# Two-state charge equilibrium and its approach length

A fast ion crossing a gas can lose an electron in one collision and capture one in another. This page derives the charge composition of a beam that moves between two charge states in this way. The composition tends to an equilibrium fixed by the ratio of the two cross sections, over a length fixed by their sum and by the gas density. The same solution then gives the mean charge of the beam and its mean electronic energy loss.

## 1. Premises and conventions

The beam travels along $x$ and enters the gas at $x=0$. **State 1** is the lower charge state, with charge $qe$, and **state 2** is the upper one, with charge $(q+1)e$. Here $e$ is the elementary charge. For the boron beam of Section 8, state 1 is B⁺, state 2 is B²⁺ and $q=1$.

The fractions $f_1(x)$ and $f_2(x)$ count particles, not electric current. Equivalently, $f_i(x)$ is the probability that an ion picked at random is in state $i$ at depth $x$. The entrance value of the upper-state fraction is $f_0=f_2(0)$.

Loss and capture are named from the side of the projectile:

- **Loss**, with cross section $\sigma_l$, removes an electron from the projectile and takes state 1 to state 2, as in $\mathrm{B^+ + H_2\to B^{2+} + e^- + H_2}$.
- **Capture**, with cross section $\sigma_c$, transfers an electron to the projectile and takes state 2 to state 1, as in $\mathrm{B^{2+} + H_2\to B^+ + H_2^+}$.

Both cross sections are positive, are summed over the final states of the target and are stated **per molecule**. Accordingly, $N$ is the number of molecules per unit volume.

The derivation rests on five premises.

1. **Two states.** Every ion is in state 1 or state 2. No other charge state is populated.
2. **Independent collisions without memory.** The molecules lie at uncorrelated random positions and act one at a time. The probability of a charge change depends on the present charge state of the ion and not on its earlier collisions.
3. **Constant cross sections.** The molecules are treated as at rest. Ions of both states enter with the same speed, and $\sigma_l$ and $\sigma_c$ keep their entrance values along the path.
4. **Uniform gas.** The density $N$ is constant along the path, and the beam does not alter the gas. Section 6 lifts the condition of constant density.
5. **No removal.** The ions move on straight lines, and none is stopped or scattered out of the beam.

## 2. The balance equations

Take a slab of gas with area $A$ and small thickness $\Delta x$. It contains $NA\,\Delta x$ molecules. To an ion in state 1, each molecule presents an area $\sigma_l$ for loss, so the fraction of the slab area that leads to loss is

$$\frac{NA\,\Delta x\,\sigma_l}{A}=N\sigma_l\,\Delta x .$$

To first order in $\Delta x$, this is the probability that the ion leaves the slab in state 2. By the same argument, an ion in state 2 leaves in state 1 with probability $N\sigma_c\,\Delta x$. The collisions are independent (premise 2), so the probability of two or more changes in the slab is of order $\Delta x^2$.

An ion can be in state 2 behind the slab in two mutually exclusive ways. Either it arrived in state 2 and stayed there, or it arrived in state 1 and lost an electron. Premise 2 allows each arrival probability to be multiplied by the corresponding probability for the slab:

$$f_2(x+\Delta x)=f_2(x)\,(1-N\sigma_c\,\Delta x)+f_1(x)\,N\sigma_l\,\Delta x+O(\Delta x^2).$$

Subtract $f_2(x)$, divide by $\Delta x$ and let $\Delta x\to0$. Doing the same for state 1 gives the pair

$$\frac{df_1}{dx}=-N\sigma_l f_1+N\sigma_c f_2,\qquad \frac{df_2}{dx}=N\sigma_l f_1-N\sigma_c f_2. \tag{1}$$

The two right-hand sides add to zero, so $f_1+f_2$ keeps its entrance value of 1, as premises 1 and 5 require. Substituting $f_1=1-f_2$ leaves a single equation:

$$\frac{df_2}{dx}=N\sigma_l-N(\sigma_c+\sigma_l)\,f_2. \tag{2}$$

## 3. Equilibrium and relaxation

**Charge equilibrium** means a composition that does not change with depth. Setting the derivative in (2) to zero gives one solution, the equilibrium fraction of the upper state:

$$f_\infty=\frac{\sigma_l}{\sigma_c+\sigma_l},\qquad 1-f_\infty=\frac{\sigma_c}{\sigma_c+\sigma_l}. \tag{3}$$

The density has cancelled, because loss and capture are both proportional to it. The coefficient of $f_2$ in (2) is an inverse length, which defines the **approach length**

$$\lambda=\frac{1}{N(\sigma_c+\sigma_l)}. \tag{4}$$

Since $N\sigma_l=f_\infty/\lambda$, equation (2) reads $df_2/dx=-(f_2-f_\infty)/\lambda$. By premises 3 and 4, $f_\infty$ and $\lambda$ are constants. The deviation $u=f_2-f_\infty$ therefore obeys $du/dx=-u/\lambda$, and

$$\frac{d}{dx}\left(u\,e^{x/\lambda}\right)=\left(\frac{du}{dx}+\frac{u}{\lambda}\right)e^{x/\lambda}=0 .$$

The product $u\,e^{x/\lambda}$ thus equals its entrance value $f_0-f_\infty$ at every depth. This fixes the solution uniquely:

$$\boxed{\,f_2(x)=\frac{\sigma_l}{\sigma_c+\sigma_l}+\left(f_0-\frac{\sigma_l}{\sigma_c+\sigma_l}\right)e^{-N(\sigma_c+\sigma_l)x}\,} \tag{5}$$

Equation (5) holds under premises 1 to 5 for any entrance mixture $0\le f_0\le1$. It has three direct consequences.

- The limit $f_\infty$ and the decay length $\lambda$ do not contain $f_0$. They are the same for every entrance charge state.
- The entrance state sets the sign and size of the deviation, through the amplitude $f_0-f_\infty$.
- The exponential is positive and decreasing, so the deviation shrinks without changing sign. The fraction does not overshoot, and a beam that enters with $f_0=f_\infty$ keeps that composition.

## 4. Beams that enter in one charge state

The two pure entrance states can be treated together by writing (1) for the column vector $\mathbf f=(f_1,f_2)^{\mathsf T}$:

$$\frac{d\mathbf f}{dx}=M\,\mathbf f,\qquad M=N\begin{pmatrix}-\sigma_l&\sigma_c\\ \sigma_l&-\sigma_c\end{pmatrix}.$$

The matrix $M$ has determinant zero and trace $-1/\lambda$, so its eigenvalues are $0$ and $-1/\lambda$. The first belongs to the equilibrium composition and the second to the decaying deviation.

Because $M$ is constant, $\mathbf f(x)=U(x)\,\mathbf f(0)$ with $U(x)=e^{Mx}$. Direct multiplication gives $M^2=-M/\lambda$, and hence $M^k=(-1/\lambda)^{k-1}M$ for $k\ge1$. With $\mathbb 1$ the unit matrix, the exponential series sums to

$$U(x)=\mathbb 1+M\sum_{k=1}^{\infty}\frac{x^k}{k!}\left(-\frac1\lambda\right)^{k-1}=\mathbb 1+\lambda\left(1-e^{-x/\lambda}\right)M .$$

The element $U_{ij}(x)$ is the probability of finding in state $i$ an ion that entered in state $j$. Using $\lambda N\sigma_l=f_\infty$ and $\lambda N\sigma_c=1-f_\infty$, the upper-state fractions for the two pure beams are

$$U_{21}(x)=f_\infty\left(1-e^{-x/\lambda}\right),\qquad U_{22}(x)=f_\infty+(1-f_\infty)\,e^{-x/\lambda}. \tag{6}$$

These agree with (5) for $f_0=0$ and $f_0=1$. The first rises towards $f_\infty$ with initial slope $N\sigma_l$, and the second falls towards it with initial slope $-N\sigma_c$. Their difference is

$$D(x)=U_{22}(x)-U_{21}(x)=e^{-x/\lambda}. \tag{7}$$

The quantity $D$ measures how much the composition at depth $x$ still depends on the entrance state. It falls by the factor $1/\exp(1)$ over each approach length.

## 5. What the approach length measures

### Relation to the mean free paths

Let $w(x)$ be the probability that an ion starting in state 1 travels a distance $x$ without any charge change. The slab argument gives $dw/dx=-N\sigma_l w$, so $w=e^{-N\sigma_l x}$. The first change occurs in $dx$ with probability $N\sigma_l w\,dx$. The mean length of a stay in state 1, and likewise in state 2, is therefore

$$\ell_1=\int_0^\infty x\,N\sigma_l\,e^{-N\sigma_l x}\,dx=\frac{1}{N\sigma_l},\qquad \ell_2=\frac{1}{N\sigma_c}.$$

In these terms, (3) and (4) become

$$f_\infty=\frac{\ell_2}{\ell_1+\ell_2},\qquad \frac1\lambda=\frac1{\ell_1}+\frac1{\ell_2}. \tag{8}$$

The equilibrium fraction is the share of a mean loss-and-capture cycle that the ion spends in state 2. The approach length is shorter than either mean free path.

### Why the cross sections add

The same process can be generated by a different rule. Place marks at random along the path, with independent probability $\Delta x/\lambda$ in each thin slab. At each mark, disregard the present state of the ion and assign state 2 with probability $f_\infty$, or state 1 with probability $1-f_\infty$.

Under this rule, an ion in state 1 changes state in a slab with probability $f_\infty\Delta x/\lambda=N\sigma_l\,\Delta x$. An ion in state 2 changes with probability $(1-f_\infty)\Delta x/\lambda=N\sigma_c\,\Delta x$. These are the probabilities of Section 2, so the rule reproduces (1).

A fraction $e^{-x/\lambda}$ of the ions has met no mark by depth $x$ and retains the entrance composition. All the others have the equilibrium composition, since one mark erases the earlier state. Hence

$$f_2(x)=e^{-x/\lambda}f_0+\left(1-e^{-x/\lambda}\right)f_\infty ,$$

which is (5) again. The approach length is the mean distance between marks, including those that leave the charge unchanged.

### Charge changes continue in equilibrium

The mean number of charge changes per ion and unit length is $\nu=N\sigma_l f_1+N\sigma_c f_2$. In equilibrium the two terms are equal and nonzero, and

$$\nu_\infty=\frac{2N\sigma_c\sigma_l}{\sigma_c+\sigma_l}=\frac{2}{\ell_1+\ell_2}. \tag{9}$$

Each ion keeps alternating between the states, with two changes per cycle of mean length $\ell_1+\ell_2$, while the composition of the beam stays fixed.

### Depth needed for a given tolerance

Require $|f_2-f_\infty|\le\delta$, where $\delta>0$ is an absolute tolerance on the fraction. If $|f_0-f_\infty|\le\delta$, the requirement is met at the entrance. Otherwise, taking the logarithm of $|f_0-f_\infty|\,e^{-x/\lambda}\le\delta$ gives $x\ge x_\delta$, with

$$x_\delta=\lambda\,\ln\frac{|f_0-f_\infty|}{\delta}. \tag{10}$$

Unlike $\lambda$, this depth depends on the entrance state. The amplitude is $f_\infty$ for entrance in state 1 and $1-f_\infty$ for entrance in state 2. When both exceed $\delta$, the depth for state 2 minus that for state 1 is $\lambda\ln(\sigma_c/\sigma_l)$, whatever the tolerance.

## 6. Column density and the gas cell

Now let the density vary along the path. The slab argument is local, so (2) holds with $N(x)$ in place of $N$, and $f_\infty$ is unchanged. Define the **column density**

$$\Pi(x)=\int_0^x N(x')\,dx' .$$

The deviation obeys $du/dx=-(\sigma_c+\sigma_l)N(x)\,u$. Since $d\Pi/dx=N(x)$, the product $u\,e^{(\sigma_c+\sigma_l)\Pi}$ has zero derivative, and

$$f_2=f_\infty+(f_0-f_\infty)\,e^{-(\sigma_c+\sigma_l)\Pi}. \tag{11}$$

Two density profiles with the same column density thus deliver the same exit composition. The column density that corresponds to one approach length is $1/(\sigma_c+\sigma_l)$.

For a uniform cell of length $L$ filled with an ideal gas at pressure $p$ and temperature $T$,

$$N=\frac{p}{k_BT},\qquad \Pi=NL,\qquad \lambda=\frac{k_BT}{p\,(\sigma_c+\sigma_l)}, \tag{12}$$

where $k_B$ is the Boltzmann constant. At fixed temperature, doubling the pressure has the same effect on the exit composition as doubling the length.

The two cross sections can be recovered from the exit fractions of the two pure beams at one known column density $\Pi>0$. By (11), their difference is $D=e^{-(\sigma_c+\sigma_l)\Pi}$, so $\sigma_c+\sigma_l=-(\ln D)/\Pi$. Equation (11) also gives $U_{21}=f_\infty(1-D)$ and $1-U_{22}=(1-f_\infty)(1-D)$. Combining these with (3),

$$\sigma_l=\frac{U_{21}}{1-D}\,\frac{\ln(1/D)}{\Pi},\qquad \sigma_c=\frac{1-U_{22}}{1-D}\,\frac{\ln(1/D)}{\Pi}. \tag{13}$$

This inversion does not require the beam to have reached equilibrium.

## 7. Mean charge and electronic energy loss

### Mean charge and dose

The mean charge number is $\bar q=qf_1+(q+1)f_2=q+f_2$. It relaxes to $q+f_\infty$ over the same length $\lambda$.

Suppose a collector behind the cell registers the charge of the beam ions and no other charge. After $n$ ions have arrived, it has received $ne\bar q$. If this is converted to a number of ions using the entrance charge number $q_{\rm in}>0$ of a pure beam, the ratio of inferred to true dose is

$$K=\frac{q+f_2(L)}{q_{\rm in}}. \tag{14}$$

### Mean energy loss

The energy loss needs one further premise.

6. **State-dependent stopping.** An ion in state $i$ loses a mean energy $NS_i\,dx$ to electronic processes in a path element $dx$. The stopping cross sections $S_1$ and $S_2$ are per molecule and constant along the path. Each includes the energy spent in charge-changing collisions that start from that state.

Count the mean loss $\Delta E$ as positive and take a uniform gas. Averaging over the two states gives

$$\frac{d\,\Delta E}{dx}=N\,(S_1f_1+S_2f_2)=N\left[S_\infty+(S_2-S_1)(f_2-f_\infty)\right],$$

where the equilibrium stopping cross section is

$$S_\infty=(1-f_\infty)S_1+f_\infty S_2=\frac{\sigma_cS_1+\sigma_lS_2}{\sigma_c+\sigma_l}. \tag{15}$$

Insert (5) and integrate from the entrance. The exponential integrates to $\lambda(1-e^{-x/\lambda})$, and $N\lambda=1/(\sigma_c+\sigma_l)$, so

$$\Delta E(x)=NS_\infty x+\frac{S_2-S_1}{\sigma_c+\sigma_l}\,(f_0-f_\infty)\left(1-e^{-x/\lambda}\right). \tag{16}$$

The first term is the loss of a beam that is in equilibrium from the start. The second accumulates during the approach and then tends to a constant. Subtracting (16) for $f_0=0$ from (16) for $f_0=1$ gives

$$\Delta E^{(2)}-\Delta E^{(1)}=\frac{S_2-S_1}{\sigma_c+\sigma_l}\left(1-e^{-x/\lambda}\right)\;\longrightarrow\;\frac{S_2-S_1}{\sigma_c+\sigma_l}\quad(x/\lambda\to\infty), \tag{17}$$

where the superscript labels the entrance state. The two beams approach the same stopping power but keep a difference in mean energy. Its limit is independent of density, because a denser gas raises the loss per unit length and shortens $\lambda$ by the same factor.

## 8. Numerical illustration: B⁺ and B²⁺ in hydrogen

A beam of either B⁺ or B²⁺, of the same isotope and with kinetic energy 200 keV, enters a uniform H₂ cell of length 20 cm at 1 Pa and 300 K. The collision parameters are **assumed** round values for a two-state model, so the results below belong to that model.

| Assumed parameter, per H₂ molecule | Value |
|---|---|
| Loss cross section $\sigma_l$ | 1.0 × 10⁻¹⁶ cm² |
| Capture cross section $\sigma_c$ | 4.0 × 10⁻¹⁶ cm² |
| Stopping cross section $S_1$ of B⁺ | 2.0 × 10⁻¹⁴ eV cm² |
| Stopping cross section $S_2$ of B²⁺ | 3.0 × 10⁻¹⁴ eV cm² |

**Equilibrium and lengths.** Equation (12) gives a density of 2.41 × 10¹⁴ cm⁻³ and a column density of 4.83 × 10¹⁵ cm⁻². By (3), the equilibrium B²⁺ fraction is 0.200, so the equilibrium mean charge number is 1.20. The mean free paths are 41.4 cm for B⁺ and 10.4 cm for B²⁺. The approach length is **8.28 cm**, shorter than both, as (8) requires.

**Composition along the cell.** Equations (6) and (7) give the following B²⁺ fractions.

| $x$ (cm) | $x/\lambda$ | B⁺ entering, $U_{21}$ | B²⁺ entering, $U_{22}$ | Difference $D$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 1 | 1 |
| 2 | 0.24 | 0.043 | 0.828 | 0.786 |
| 5 | 0.60 | 0.091 | 0.637 | 0.547 |
| 10 | 1.21 | 0.140 | 0.439 | 0.299 |
| 20 | 2.41 | 0.182 | 0.272 | 0.089 |

**Tolerance.** For $\delta$ = 0.01, equation (10) requires 24.8 cm of gas for the B⁺ beam and 36.3 cm for the B²⁺ beam. The cell is shorter than both depths. Since $\lambda\propto1/p$, a pressure of 1.82 Pa would bring both beams within the tolerance at the exit.

The B²⁺ fractions of the two beams close in on the same value $f_\infty$ = 0.200 from opposite sides, without crossing it. The curves show (6) at 1 Pa and 300 K, continued beyond the 20 cm of the cell as if the gas extended further. Both deviations decay over the same length $\lambda$ = 8.28 cm, but the B²⁺ beam starts farther from equilibrium and so needs more gas to meet a given tolerance.

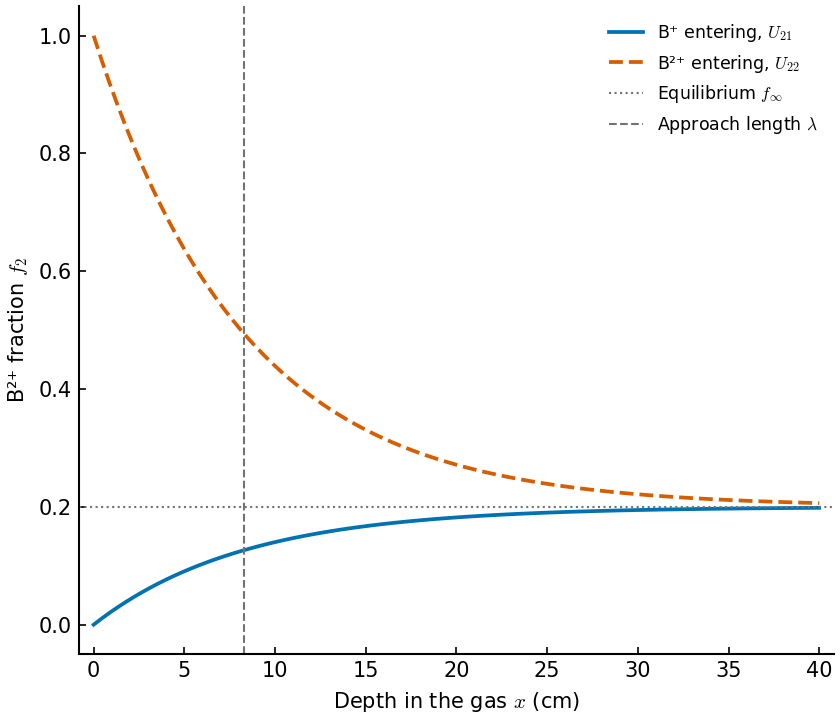

**Dose.** At the original pressure of 1 Pa, equation (14) gives $K$ = 1.18 for the B⁺ beam and $K$ = 0.636 for the B²⁺ beam. Using the entrance charge overestimates the dose of the first beam and underestimates that of the second.

**Energy loss.** Equation (15) gives an equilibrium stopping cross section of 2.20 × 10⁻¹⁴ eV cm². By (16), the mean loss in the cell is 102.6 eV for the B⁺ beam and 120.8 eV for the B²⁺ beam, each less than a thousandth of the entrance energy. The difference is 18.2 eV, and its limit from (17) is 20.0 eV.